# Three-halves absorption edge of a dipole-forbidden direct gap

For a direct gap whose momentum matrix element vanishes at the band edge and grows linearly with wave vector, the absorption coefficient just above the gap follows

$$
\alpha(\omega)\;\propto\;\frac{(\hbar\omega-E_g)^{3/2}}{\hbar\omega}.
$$

An allowed direct gap with the same bands has the exponent $1/2$ in place of $3/2$. This page derives both laws with their prefactors. It then compares them in a model oxide semiconductor film.

## Premises and conventions

SI units are used. The electron charge is $-e$ with $e>0$, the free-electron mass is $m$, and photon energies are measured from the gap by $\Delta=\hbar\omega-E_g$.

1. **Electrons.** They are independent particles with $H_0=p^2/2m+U(\mathbf r)$, where $U$ is a local periodic potential. Spin-orbit coupling and the electron-hole interaction are left out, so there are no excitons. Each orbital state holds two spins.
2. **Bands.** One valence and one conduction band have their edges at $\mathbf k=0$. Apart from spin, both edge states are nondegenerate. The bands are isotropic and parabolic:
$$E_c(k)=E_g+\frac{\hbar^2k^2}{2m_c},\qquad E_v(k)=-\frac{\hbar^2k^2}{2m_v}.$$
3. **Symmetry.** The crystal has inversion symmetry, and the two edge states have the same parity.
4. **Occupation.** The valence band is full and the conduction band is empty.
5. **Light.** The field is a linearly polarised wave with a real refractive index $n$, constant over the energy range considered. Its wave vector is set to zero in the electronic matrix elements.
6. **Transition rate.** The field is weak and acts long enough for Fermi's golden rule to apply, and the crystal is large enough for its $\mathbf k$ points to form a continuum.

The absorption coefficient is defined by $dI/dz=-\alpha I$, where $I$ is the time-averaged intensity. Thus $\alpha$ is the power absorbed per volume divided by $I$.

## Step 1: The matrix element vanishes at the edge

Let $\mathcal P$ be the inversion operator, and let $u_{c0}$ and $u_{v0}$ be the edge states, with parities $\pi_c$ and $\pi_v$, each equal to $+1$ or $-1$. Momentum changes sign under inversion, $\mathcal P\,\mathbf p\,\mathcal P^{-1}=-\mathbf p$. Inserting $\mathcal P^{-1}\mathcal P=1$ on both sides of $\mathbf p$ gives

$$
\mathbf p_{cv}(0)=\langle u_{c0}|\mathbf p|u_{v0}\rangle
=-\pi_c\pi_v\,\mathbf p_{cv}(0).
$$

For equal parities $\pi_c\pi_v=1$, so $\mathbf p_{cv}(0)=-\mathbf p_{cv}(0)$ and therefore $\mathbf p_{cv}(0)=0$. The same argument gives zero for the diagonal elements $\mathbf p_{cc}(0)$ and $\mathbf p_{vv}(0)$.

## Step 2: It grows linearly away from the edge

Write the Bloch states as $\psi_{b\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{b\mathbf k}$, with normalisation included in $u_{b\mathbf k}$. Acting with $\mathbf p$ on the exponential produces $\hbar\mathbf k$, so the periodic part obeys

$$
\left[H_0+\frac{\hbar}{m}\mathbf k\cdot\mathbf p+\frac{\hbar^2k^2}{2m}\right]u_{b\mathbf k}=E_b(\mathbf k)u_{b\mathbf k}.
$$

The last term in the bracket is a number and does not mix states. To first order in $\mathbf k$, nondegenerate perturbation theory gives

$$
|u_{b\mathbf k}\rangle=|u_{b0}\rangle+\frac{\hbar}{m}\sum_{l\ne b}
\frac{\mathbf k\cdot\mathbf p_{lb}}{E_b-E_l}\,|u_{l0}\rangle ,
$$

where all energies and matrix elements on the right are taken at $\mathbf k=0$.

The momentum matrix element between Bloch states of the same wave vector is

$$
\mathbf p_{cv}(\mathbf k)=\langle u_{c\mathbf k}|\mathbf p+\hbar\mathbf k|u_{v\mathbf k}\rangle
=\langle u_{c\mathbf k}|\mathbf p|u_{v\mathbf k}\rangle .
$$

The term with $\hbar\mathbf k$ drops out because the two periodic parts are orthogonal eigenstates of the same Hamiltonian. Inserting the perturbed states and keeping terms linear in $\mathbf k$ yields

$$
\mathbf p_{cv}(\mathbf k)=\frac{\hbar}{m}\sum_{l\ne c,v}\left[
\frac{\mathbf p_{cl}\,(\mathbf k\cdot\mathbf p_{lv})}{E_v-E_l}
+\frac{(\mathbf k\cdot\mathbf p_{cl})\,\mathbf p_{lv}}{E_c-E_l}\right].
$$

The terms with $l=c$ or $l=v$ are absent because Step 1 makes their matrix elements zero. The intermediate states that contribute have parity opposite to that of the two edge states.

Let $\hat{\mathbf a}$ be the real unit vector of polarisation. The projection of the matrix element on it can be written as

$$
\hat{\mathbf a}\cdot\mathbf p_{cv}(\mathbf k)=\hbar\,\mathbf t\cdot\mathbf k,
$$

$$
t_j=\frac1m\sum_{l\ne c,v}\left[
\frac{(\hat{\mathbf a}\cdot\mathbf p_{cl})\,p_{lv,j}}{E_v-E_l}
+\frac{p_{cl,j}\,(\hat{\mathbf a}\cdot\mathbf p_{lv})}{E_c-E_l}\right].
$$

The vector $\mathbf t$ is dimensionless and may be complex. It depends on the polarisation but not on $\mathbf k$. Two further premises enter here: $\mathbf t\ne0$, and the linear form is used over the whole energy range considered. Parity by itself ensures that the constant term vanishes, but it does not ensure that the linear term is nonzero.

## Step 3: From the transition rate to the absorption coefficient

Take the vector potential $\mathbf A(t)=A_0\hat{\mathbf a}\cos\omega t$. The Hamiltonian in the field is $(\mathbf p+e\mathbf A)^2/2m+U$. Since $\mathbf A$ is uniform in the electronic matrix elements, it commutes with $\mathbf p$, and the coupling linear in the field is

$$
H'=\frac{e}{m}\mathbf A\cdot\mathbf p
=\frac{eA_0}{2m}\,\hat{\mathbf a}\cdot\mathbf p\,
\left(e^{-i\omega t}+e^{i\omega t}\right).
$$

The term $e^2A^2/2m$ depends on time alone, so it does not connect different bands. The part of $H'$ with $e^{-i\omega t}$ raises the electron energy by $\hbar\omega$. Because $H'$ is spatially uniform and independent of spin, it preserves both $\mathbf k$ and spin.

For a crystal of volume $V$, the golden rule gives the transition rate per volume, with a factor 2 for spin:

$$
w=\frac{2\pi}{\hbar}\left(\frac{eA_0}{2m}\right)^2
\frac{2}{V}\sum_{\mathbf k}
|\hat{\mathbf a}\cdot\mathbf p_{cv}(\mathbf k)|^2
\,\delta\!\left(E_c(k)-E_v(k)-\hbar\omega\right).
$$

There is no reverse rate to subtract, because the conduction band is empty.

The electric field is $\mathbf E=-\partial\mathbf A/\partial t$, with amplitude $\omega A_0$. The instantaneous intensity in the medium is $n\varepsilon_0cE^2$. Averaging the squared sine over one period gives $1/2$, hence

$$
I=\frac12n\varepsilon_0c\,\omega^2A_0^2.
$$

Each transition absorbs $\hbar\omega$, so $\alpha=\hbar\omega\,w/I$. The amplitude $A_0$ cancels:

$$
\alpha=\frac{\pi e^2}{n\varepsilon_0c\,m^2\omega}\,J,
$$

$$
J=\frac2V\sum_{\mathbf k}|\hat{\mathbf a}\cdot\mathbf p_{cv}(\mathbf k)|^2
\,\delta\!\left(E_c(k)-E_v(k)-\hbar\omega\right).
$$

The factor $1/\omega$ has a definite origin. The absorbed energy per transition contributes $\omega$, and the intensity at fixed $A_0$ contributes $\omega^{-2}$.

## Step 4: Average over directions

The spacing of the two bands is

$$
E_c(k)-E_v(k)=E_g+\frac{\hbar^2k^2}{2\mu},\qquad
\frac1\mu=\frac1{m_c}+\frac1{m_v}.
$$

It depends on the length of $\mathbf k$ alone, so the squared matrix element can be averaged over directions before the radial integral is done. With $\hat{\mathbf k}=\mathbf k/k$, symmetry of the sphere requires the average of $\hat k_i\hat k_j$ to be proportional to $\delta_{ij}$. Its trace is 1, so the average is $\delta_{ij}/3$. Therefore

$$
\left\langle|\hat{\mathbf a}\cdot\mathbf p_{cv}|^2\right\rangle
=\hbar^2k^2\sum_{i,j}t_i^*t_j\langle\hat k_i\hat k_j\rangle
=\frac{\hbar^2k^2|\mathbf t|^2}{3},
$$

where $|\mathbf t|^2=\sum_j|t_j|^2$. The result needs no particular direction of $\mathbf t$.

## Step 5: Integrate over the energy shell

For a large crystal, $V^{-1}\sum_{\mathbf k}$ becomes $(2\pi)^{-3}\int d^3k$. The spin factor and the solid angle combine to $2\cdot4\pi/(2\pi)^3=1/\pi^2$, so

$$
J=\frac{\hbar^2|\mathbf t|^2}{3\pi^2}\int_0^\infty k^4\,
\delta\!\left(\frac{\hbar^2k^2}{2\mu}-\Delta\right)dk .
$$

For $\Delta<0$ the argument of the delta function has no zero and $J=0$. For $\Delta>0$ it has one positive zero,

$$
k_0=\frac{\sqrt{2\mu\Delta}}{\hbar}.
$$

The derivative of the argument at this zero is $\hbar^2k_0/\mu$. The delta function therefore contributes the factor $\mu/(\hbar^2k_0)$:

$$
J=\frac{\hbar^2|\mathbf t|^2}{3\pi^2}\,k_0^4\,
\frac{\mu}{\hbar^2k_0}
=\frac{|\mathbf t|^2\mu k_0^3}{3\pi^2}
=\frac{|\mathbf t|^2\mu(2\mu\Delta)^{3/2}}{3\pi^2\hbar^3}.
$$

The powers of $k_0$ show where the exponent comes from. The shell of allowed states supplies one power, as $k_0^2/k_0$. The squared matrix element supplies two more. Since $k_0\propto\Delta^{1/2}$, the product varies as $\Delta^{3/2}$.

## Result: the forbidden edge

Inserting $J$ into the expression for $\alpha$ and writing $\hbar^3\omega=\hbar^2(\hbar\omega)$ gives, for $\hbar\omega>E_g$,

$$
\boxed{\;
\alpha_{\rm f}(\omega)=
\frac{e^2|\mathbf t|^2\mu(2\mu)^{3/2}}
{3\pi n\varepsilon_0c\,m^2\hbar^2}\;
\frac{(\hbar\omega-E_g)^{3/2}}{\hbar\omega}\;}
$$

and $\alpha_{\rm f}=0$ below the gap. The prefactor is independent of photon energy under the stated premises of constant $n$, constant $\mathbf t$ and parabolic bands.

## The allowed edge for comparison

Now replace premise 3 by edge states of opposite parity, with a nonzero momentum matrix element. Treat its square as constant near the edge:

$$
|\hat{\mathbf a}\cdot\mathbf p_{cv}|^2=P^2.
$$

The bands and the refractive index stay the same. The radial integral then contains $k^2$ instead of $k^4$, and the same delta-function factor gives

$$
J_{\rm a}=\frac{P^2}{\pi^2}\,k_0^2\,\frac{\mu}{\hbar^2k_0}
=\frac{P^2\mu k_0}{\pi^2\hbar^2}.
$$

Consequently,

$$
\alpha_{\rm a}(\omega)=
\frac{e^2P^2\mu(2\mu)^{1/2}}
{\pi n\varepsilon_0c\,m^2\hbar^2}\;
\frac{(\hbar\omega-E_g)^{1/2}}{\hbar\omega}.
$$

It is convenient to express $P^2$ as an energy, $E_P=2P^2/m$. Dividing the two absorption coefficients at the same photon energy gives

$$
\frac{\alpha_{\rm f}}{\alpha_{\rm a}}
=\frac{\hbar^2k_0^2|\mathbf t|^2}{3P^2}
=\frac{2\mu|\mathbf t|^2\Delta}{3P^2}
=\frac{4|\mathbf t|^2}{3}\,\frac{\mu}{m}\,\frac{\Delta}{E_P}.
$$

This ratio is the ratio of the direction-averaged squared matrix elements on the energy shell. The refractive index and the density of states have cancelled. The ratio vanishes linearly at the gap.

## What the exponent does to a spectrum

**Slope at the edge.** Differentiating the energy-dependent factors at fixed $E_g$ gives

$$
\frac{d}{d\Delta}\frac{\Delta^{3/2}}{E_g+\Delta}
=\frac{\sqrt\Delta\,(3E_g+\Delta)}{2(E_g+\Delta)^2},
\qquad
\frac{d}{d\Delta}\frac{\Delta^{1/2}}{E_g+\Delta}
=\frac{E_g-\Delta}{2\sqrt\Delta\,(E_g+\Delta)^2}.
$$

As $\Delta\to0^+$, the first slope tends to zero and the second grows without bound. The forbidden spectrum leaves the baseline tangentially, whereas the allowed one leaves it vertically.

**Reading the gap.** From the boxed result, $(\alpha_{\rm f}\hbar\omega)^{2/3}$ is a straight line in $\hbar\omega$, and it reaches zero at $E_g$. For the allowed edge, the corresponding straight line is $(\alpha_{\rm a}\hbar\omega)^2$.

Suppose the allowed construction is applied to a forbidden edge. The plotted quantity is then $Y=(\alpha_{\rm f}\hbar\omega)^2\propto\Delta^3$. A tangent drawn at $\Delta$ reaches zero at the distance

$$
\Delta-\frac{Y}{dY/d\Delta}=\Delta-\frac{\Delta}{3}=\frac{2\Delta}{3}
$$

above the true gap. The apparent gap is too high by two thirds of the distance from the true gap to the tangent point.

## Numerical illustration: a model oxide film

Consider a model oxide semiconductor film of thickness $d$ = 100 nm, illuminated at $\Delta$ = 0.3 eV above its forbidden edge. The assumed parameters are a gap $E_g$ = 3 eV, band masses $m_c/m$ = 0.2 and $m_v/m$ = 2, a refractive index $n$ = 2, and a linear coefficient $|\mathbf t|$ = 1. The allowed comparison film has the same gap, masses, index and thickness, with an assumed $E_P$ = 10 eV. All results below belong to these two models.

The photon energy is 3.3 eV. The reduced mass is $\mu/m$ = 0.182, and the shell radius is $k_0$ = 1.20 nm$^{-1}$. The formulas for $\alpha_{\rm f}$ and $\alpha_{\rm a}$ give the coefficients in the table. The absorbed fraction is $1-e^{-\alpha d}$ for a single pass, with reflections at the film surfaces left out.

| Quantity | Forbidden edge | Allowed edge |
|---|---:|---:|
| Absorption coefficient (cm$^{-1}$) | 350 | 4.81 × 10⁴ |
| Absorbed fraction (%) | 0.349 | 38.2 |

The ratio $\alpha_{\rm f}/\alpha_{\rm a}$ is 0.00727, so at this photon energy the forbidden edge absorbs less than the allowed one. If the forbidden spectrum were plotted as $(\alpha\hbar\omega)^2$ and a tangent drawn at this photon energy, the apparent gap would be 3.20 eV. That is 0.200 eV above the gap assumed in the model.

The forbidden spectrum leaves the baseline tangentially, whereas the allowed one leaves it vertically and then flattens. The curves show $\alpha_{\rm f}$, multiplied by 100 to make it visible on the common scale, and $\alpha_{\rm a}$ against the distance $\Delta$ from the gap. Held fixed are $E_g$ = 3 eV, $m_c/m$ = 0.2, $m_v/m$ = 2 and $n$ = 2 for both films, with $|\mathbf t|$ = 1 for the forbidden edge and $E_P$ = 10 eV for the allowed one.

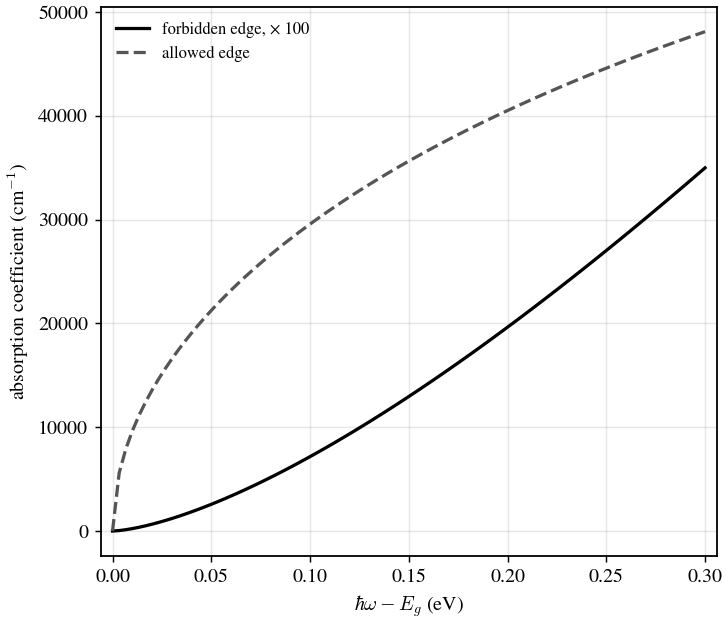

